# Plan: missing gradient term or inaccurate energies?

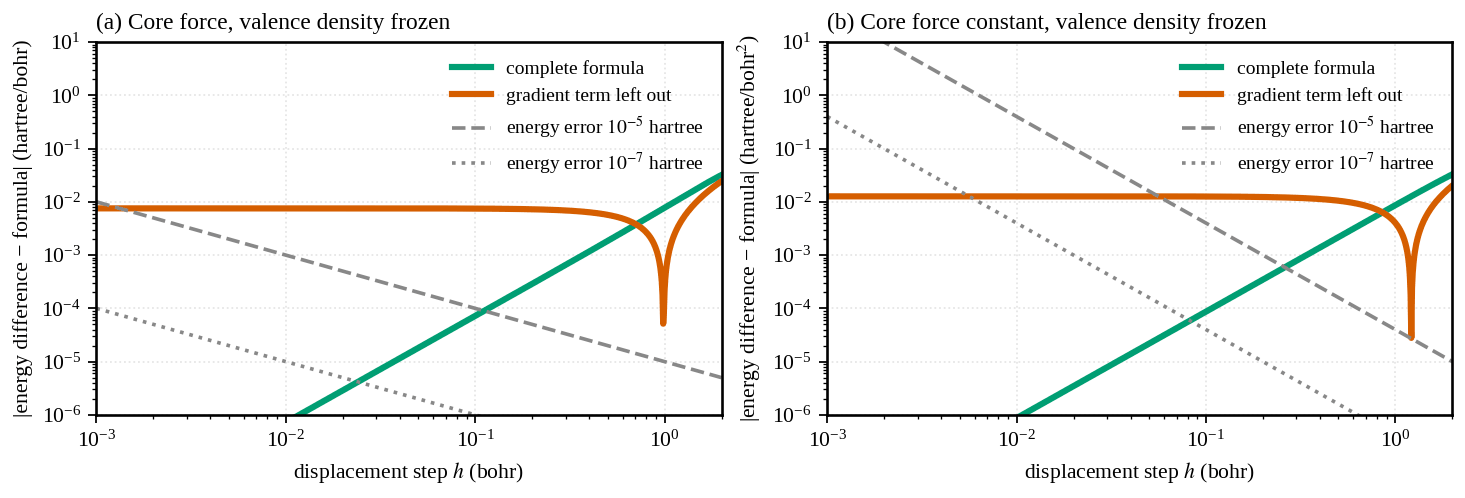

**The question.** A new code calculates the force constant of a rigid partial core, the smooth density that stands in for an atom's inner electrons. The formula and the energy difference disagree by about $10^{-2}$ hartree/bohr². Either the formula lacks the functional's gradient term, or the energies, each good to $10^{-5}$ hartree, are too rough. Which is it?

The test system is the one plotted: a one-dimensional model with a Gaussian core, a frozen valence density and a model exchange-correlation functional. The grey lines are worst-case bounds, so the actual energy error may lie anywhere below them.

**Where one step cannot decide.** In panel (b), find where the flat part of the orange curve meets the dashed line, and call that step $h^*$. There, both explanations allow a mismatch of the same size. Suppose the disagreement was found at this step.

**Run 1: reuse the energies.** The two displaced energies at $\pm h^*$ also give a force. Go to the same $h^*$ in panel (a): the orange curve now stands roughly 40 times above the dashed line. A mismatch near the orange level would be far too large for the energy errors, so the force formula would have to be wrong, whatever the cause. A pass clears only the force, since the second derivative is coded separately.

**Run 2: enlarge the step.** Calculate two new energies, at $\pm 4h^*$, and form the force constant again. The energy-error bound scales as $1/h^2$, so it falls by a factor of 16, while the orange curve has hardly left its plateau. The teal curve gives the error of the finite step itself, about $4\times10^{-4}$ hartree/bohr² here. Together, the two errors allow little more than $10^{-3}$.

| Mismatch at $4h^*$ (hartree/bohr²) | Conclusion |
|---|---|
| still about $10^{-2}$ | the formula is wrong |
| about $10^{-3}$ or less | the energies were too rough |

Don't enlarge the step much further. Near the sharp orange dip, the finite-step error cancels the missing term, and the incomplete formula would pass the test. The dip lies where the teal curve has climbed to the height of the orange plateau.

**Run 3: identify the term.** If the mismatch survives, run 2 has shown an error in the formula but not its origin: any missing contribution that doesn't depend on $h$ gives a plateau. So double the coefficient of the gradient term in the functional, in both the energy and the formula, and repeat at $4h^*$. With the densities frozen, the omitted contribution is proportional to that coefficient, so the mismatch should roughly double. If it stays put, look for the error in the gradient-free part of the formula.